Dear colleague,

The work you record in repeated insertions of a molecule into a liquid, and in repeated deletions of it, determines the equilibrium free-energy difference at any switching speed. I derive this statement, the Crooks fluctuation theorem, from four premises and then work it through for a model of methane in liquid ethane.

## Premises

**1. Ensemble.** The system is classical, has a fixed volume and is coupled to a bath at temperature $T$, with $\beta=1/k_BT$. Its microstate is $z$ and its energy is $H_\lambda(z)$. You step the control parameter through a schedule $\lambda_0,\dots,\lambda_N$ fixed in advance, and I write $H_k$ for the energy at $\lambda_k$. The state space is the same for every $k$, the energies are finite except on a set of zero volume, and the partition functions $Z_k$ are finite. The equilibrium densities and the Helmholtz free-energy difference are

$$\pi_k(z)=\frac{e^{-\beta H_k(z)}}{Z_k},\qquad Z_k=\int e^{-\beta H_k(z)}\,dz,\qquad \Delta F=-k_BT\ln\frac{Z_N}{Z_0}.\tag{1}$$

For insertion, $\lambda_0=0$ denotes a solute that is present but does not interact with the solvent, and $\lambda_N=1$ denotes full interaction. Then $\Delta F$ is the free energy of coupling the solute to the liquid.

**2. Time reversal.** Let $\bar z$ be $z$ with all momenta reversed. This map is its own inverse and preserves volume in state space. I require $H_k(\bar z)=H_k(z)$, so that $\pi_k(\bar z)=\pi_k(z)$. For a state described by positions alone, $\bar z=z$.

**3. Microscopic reversibility.** At fixed $\lambda_k$ the system makes a Markov transition: the normalised density $M_k(z\to z')$ of the new state depends on the present state and not on earlier ones. It obeys detailed balance in the form

$$\pi_k(z)\,M_k(z\to z')=\pi_k(z')\,M_k(\bar z'\to\bar z).\tag{2}$$

If $M_k$ contains delta functions, (2) is read as an equality of measures.

**4. Equilibrium starts.** Each forward run starts from a state drawn from $\pi_0$, and each reverse run from a state drawn from $\pi_N$.

A Metropolis move of the positions, with a symmetric proposal density $g(z,z')$, satisfies premise 3. For $z'\ne z$ the left side of (2) is

$$\pi_k(z)\,g(z,z')\min\!\left[1,\frac{\pi_k(z')}{\pi_k(z)}\right]=g(z,z')\min[\pi_k(z),\pi_k(z')],$$

which is symmetric in the two states. A rejected move has $z'=z$ and is symmetric as well.

## Step 1: a path and its reverse

A forward run alternates switches, in which $\lambda$ changes at fixed state, with relaxations, in which the state changes at fixed $\lambda$. Starting at $z_0$, you switch to $\lambda_1$, relax under $M_1$ to $z_1$, switch to $\lambda_2$, and continue until the last switch reaches $\lambda_N$ at the state $z_{N-1}$. There are $N$ switches and $N-1$ relaxations, and the path is $\Gamma=(z_0,\dots,z_{N-1})$.

A reverse run uses the same values of $\lambda$ and the same transition densities in the opposite order. To each $\Gamma$ I assign the reversed path $\tilde\Gamma=(\bar z_{N-1},\dots,\bar z_0)$. By the Markov property and premise 4, the two path densities are

$$\mathcal P_F[\Gamma]=\pi_0(z_0)\prod_{k=1}^{N-1}M_k(z_{k-1}\to z_k),$$

$$\mathcal P_R[\tilde\Gamma]=\pi_N(\bar z_{N-1})\prod_{k=1}^{N-1}M_k(\bar z_k\to\bar z_{k-1}).\tag{3}$$

## Step 2: work and heat

I define the work $W$ done on the system as the energy change in the switches, and the heat $Q$ taken from the bath as the energy change in the relaxations:

$$W=\sum_{k=0}^{N-1}\big[H_{k+1}(z_k)-H_k(z_k)\big],\qquad Q=\sum_{k=1}^{N-1}\big[H_k(z_k)-H_k(z_{k-1})\big].\tag{4}$$

In their sum every intermediate energy appears once with each sign, which leaves the first law for a single path:

$$W+Q=H_N(z_{N-1})-H_0(z_0).\tag{5}$$

Along $\tilde\Gamma$ the switch from $\lambda_{k+1}$ to $\lambda_k$ takes place at $\bar z_k$ and costs $H_k(\bar z_k)-H_{k+1}(\bar z_k)$. By premise 2 this is the negative of the corresponding forward term. The work done on the system in the reverse run is therefore $W_R[\tilde\Gamma]=-W[\Gamma]$.

## Step 3: comparing the path densities

Inserting (1) into (2) cancels $Z_k$ and gives, for each relaxation,

$$M_k(z_{k-1}\to z_k)=e^{-\beta[H_k(z_k)-H_k(z_{k-1})]}\,M_k(\bar z_k\to\bar z_{k-1}).$$

When these factors are multiplied, the exponents add to $-\beta Q$ by (4). The forward product in (3) thus equals $e^{-\beta Q}$ times the reverse product. For the starting densities, (1), premise 2 and (5) give

$$\frac{\pi_0(z_0)}{\pi_N(\bar z_{N-1})}=\frac{Z_N}{Z_0}\,e^{\beta[H_N(z_{N-1})-H_0(z_0)]}=e^{\beta(W+Q-\Delta F)}.$$

The heat cancels between the two factors, and

$$\mathcal P_F[\Gamma]=e^{\beta(W[\Gamma]-\Delta F)}\,\mathcal P_R[\tilde\Gamma].\tag{6}$$

## Step 4: from paths to work densities

The densities of the work values you record are

$$p_F(w)=\int d\Gamma\,\mathcal P_F[\Gamma]\,\delta(w-W[\Gamma]),\qquad p_R(w)=\int d\tilde\Gamma\,\mathcal P_R[\tilde\Gamma]\,\delta(w-W_R[\tilde\Gamma]),$$

where $d\Gamma=dz_0\cdots dz_{N-1}$. Substitute (6) into the first integral. The delta function sets $W=w$ in the exponential, which then comes outside. The map from $\Gamma$ to $\tilde\Gamma$ reorders the states and reverses the momenta, so it is one-to-one and $d\Gamma=d\tilde\Gamma$. With $W[\Gamma]=-W_R[\tilde\Gamma]$ we obtain

$$p_F(w)=e^{\beta(w-\Delta F)}\int d\tilde\Gamma\,\mathcal P_R[\tilde\Gamma]\,\delta(w+W_R[\tilde\Gamma]).$$

The remaining integral is $p_R(-w)$. This proves the **Crooks fluctuation theorem**:

$$\boxed{p_F(w)=e^{\beta(w-\Delta F)}\,p_R(-w)}\tag{7}$$

It holds under premises 1 to 4 for any number and size of switches, whether or not the relaxations restore equilibrium.

## What you can read from your data

Suppose the work densities are continuous. Wherever they are positive, (7) becomes

$$\ln\frac{p_F(w)}{p_R(-w)}=\beta(w-\Delta F).\tag{8}$$

The logarithm is a straight line of slope $\beta$ with its zero at $\Delta F$. Plot the insertion density together with the deletion density reflected about $w=0$: the first is the smaller below $\Delta F$ and the larger above it. Provided they are positive at $\Delta F$, **the curves $p_F(w)$ and $p_R(-w)$ cross at $w=\Delta F$**, and they have no other intersection at positive height.

Multiplying (7) by $e^{-\beta w}$ and integrating gives the Jarzynski equality $\langle e^{-\beta W}\rangle=e^{-\beta\Delta F}$, because $p_R$ is normalised. Integrating (7) as it stands gives $\langle e^{-\beta W_R}\rangle=e^{\beta\Delta F}$, each average being taken over runs in its own direction. Jensen's inequality, $\langle e^X\rangle\ge e^{\langle X\rangle}$, then brackets the free energy:

$$-\langle W_R\rangle\le\Delta F\le\langle W\rangle.\tag{9}$$

## Illustration: a model of methane in liquid ethane

I represent the liquid by one coordinate $x$, the outward displacement of the ethane cage around the methane site, and assume

$$H_\lambda(x)=\tfrac12\kappa x^2+\lambda(u-fx),\qquad \lambda_k=k/N.$$

Here $\kappa$ is the cage stiffness, $u$ the energy of the methane in the undisplaced cage, and $f$ the force with which it pushes outward. Completing the square shows that $\pi_k$ is Gaussian, with variance $s^2=k_BT/\kappa$ and centre $m_k=k\ell$, where $\ell=f/(N\kappa)$. The width is independent of $k$, so $\Delta F$ is the change in the minimum energy:

$$\Delta F=u-E,\qquad E=\frac{f^2}{2\kappa}.$$

Each relaxation lasts a time $\Delta t$ and follows the Ornstein–Uhlenbeck rule

$$y'=ay+s\sqrt{1-a^2}\,\xi,\qquad a=e^{-\Delta t/\tau}.$$

Here $y=x-m_k$ and $y'=x'-m_k$ are the displacements before and after, $\tau$ is the cage relaxation time, and $\xi$ is a fresh standard normal variable. Then

$$\pi_k(x)\,M_k(x\to x')\propto\exp\!\left[-\frac{y^2-2ayy'+y'^2}{2s^2(1-a^2)}\right],$$

which is symmetric in $y$ and $y'$, so premise 3 holds.

We can now find the work densities without using (7). By (4), $W=u-(f/N)\sum_{k=0}^{N-1}x_k$, which is linear in Gaussian variables and hence Gaussian. Put $y_k=x_k-m_k$. Each switch moves the centre by $\ell$, so $\langle y_k\rangle=a(\langle y_{k-1}\rangle-\ell)$ with $\langle y_0\rangle=0$, and therefore $\langle y_k\rangle=-\ell\sum_{j=1}^{k}a^j$. Each relaxation preserves the variance $s^2$ and multiplies the covariance with earlier states by $a$, so $\operatorname{cov}(x_j,x_k)=s^2a^{|j-k|}$. Summing the geometric series, define

$$S=\sum_{j,k=0}^{N-1}a^{|j-k|}=N\,\frac{1+a}{1-a}-\frac{2a(1-a^N)}{(1-a)^2}.$$

In an insertion the centres add to $\ell N(N-1)/2$ and the mean lags $\langle y_k\rangle$ add to $-\ell(S-N)/2$. In a deletion the work is $-u$ plus $f/N$ times the sum of the positions, the centres $m_N,\dots,m_1$ add to $\ell N(N+1)/2$, and the lags change sign. Both directions have the variance $\sigma^2=f^2s^2S/N^2$. With the mean dissipated work $D=ES/N^2$, the results are

$$\langle W\rangle=\Delta F+D,\qquad \langle W_R\rangle=-\Delta F+D,\qquad \sigma^2=2k_BT\,D.$$

The two Gaussians therefore satisfy

$$\ln\frac{p_F(w)}{p_R(-w)}=\frac{(w-\Delta F+D)^2-(w-\Delta F-D)^2}{4k_BT\,D}=\beta(w-\Delta F),$$

in agreement with (8). Integrating $p_F$ up to $\Delta F$ gives the fraction of insertions that cost less than the free energy, $\tfrac12\operatorname{erfc}(\sqrt{\beta D}/2)$.

Take $T$ = 180 K and $N$ = 20 switches. The assumed model parameters are $\kappa$ = 100 meV/Å², $f$ = 120 meV/Å, $u$ = 40 meV and $\tau$ = 1 ps, so the results belong to the model and not to real methane in ethane. They give $k_BT$ = 15.5 meV, $E$ = 72.0 meV and $\Delta F$ = -32.0 meV per molecule. The table lists three switching speeds, with each crossing found by solving $p_F(w)=p_R(-w)$ numerically.

| $\Delta t$ (ps) | $\langle W\rangle$ (meV) | $-\langle W_R\rangle$ (meV) | $\sigma$ (meV) | Fraction with $W<\Delta F$ | Crossing (meV) |
|---|---|---|---|---|---|
| 0.05 | 21.0 | -85.0 | 40.6 | 0.096 | -32.0 |
| 0.2 | -4.7 | -59.3 | 29.1 | 0.174 | -32.0 |
| 1 | -24.5 | -39.5 | 15.2 | 0.312 | -32.0 |

In every row the two means bracket $\Delta F$, as (9) requires. At the fastest switching you would find a positive mean insertion work although $\Delta F$ is negative. Slower switching narrows the densities and draws their means together, while the crossing stays at -32.0 meV.

How would this look in the work densities you record? I plot the insertion density $p_F(w)$ and the reflected deletion density $p_R(-w)$ of the model for fast switching, $\Delta t$ = 0.05 ps, and slow switching, $\Delta t$ = 1 ps, both at $T$ = 180 K with $N$ = 20. The broad curves of the fast pair meet well down their flanks and the narrow curves of the slow pair near their peaks, yet both pairs cross on the line $w=\Delta F$.

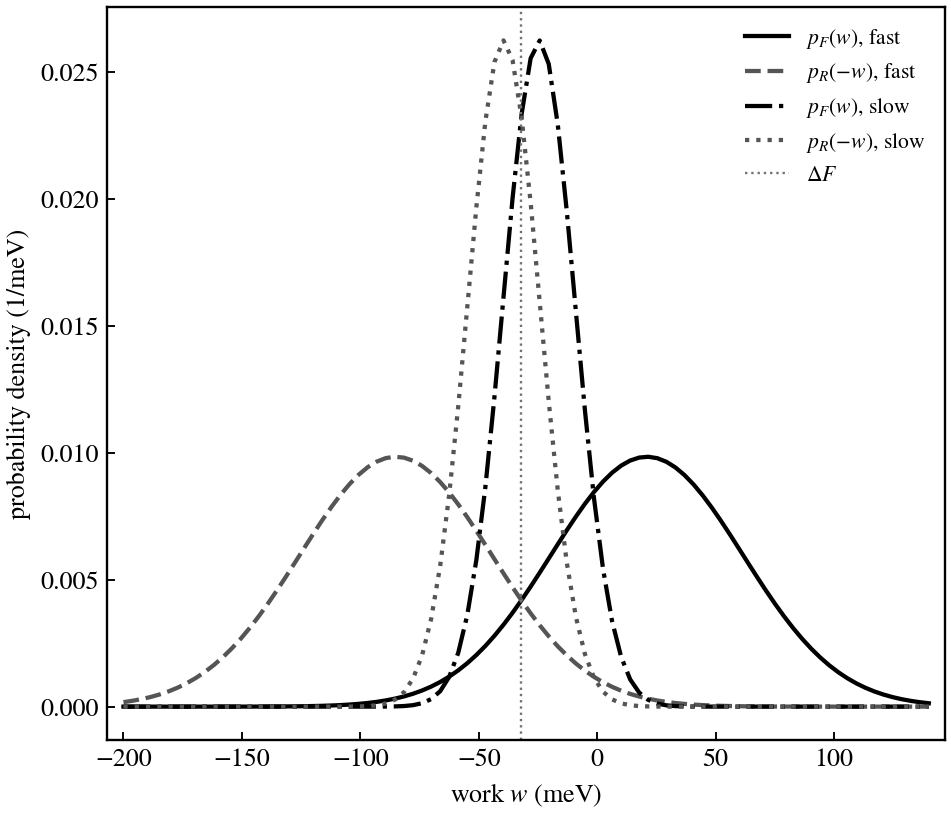

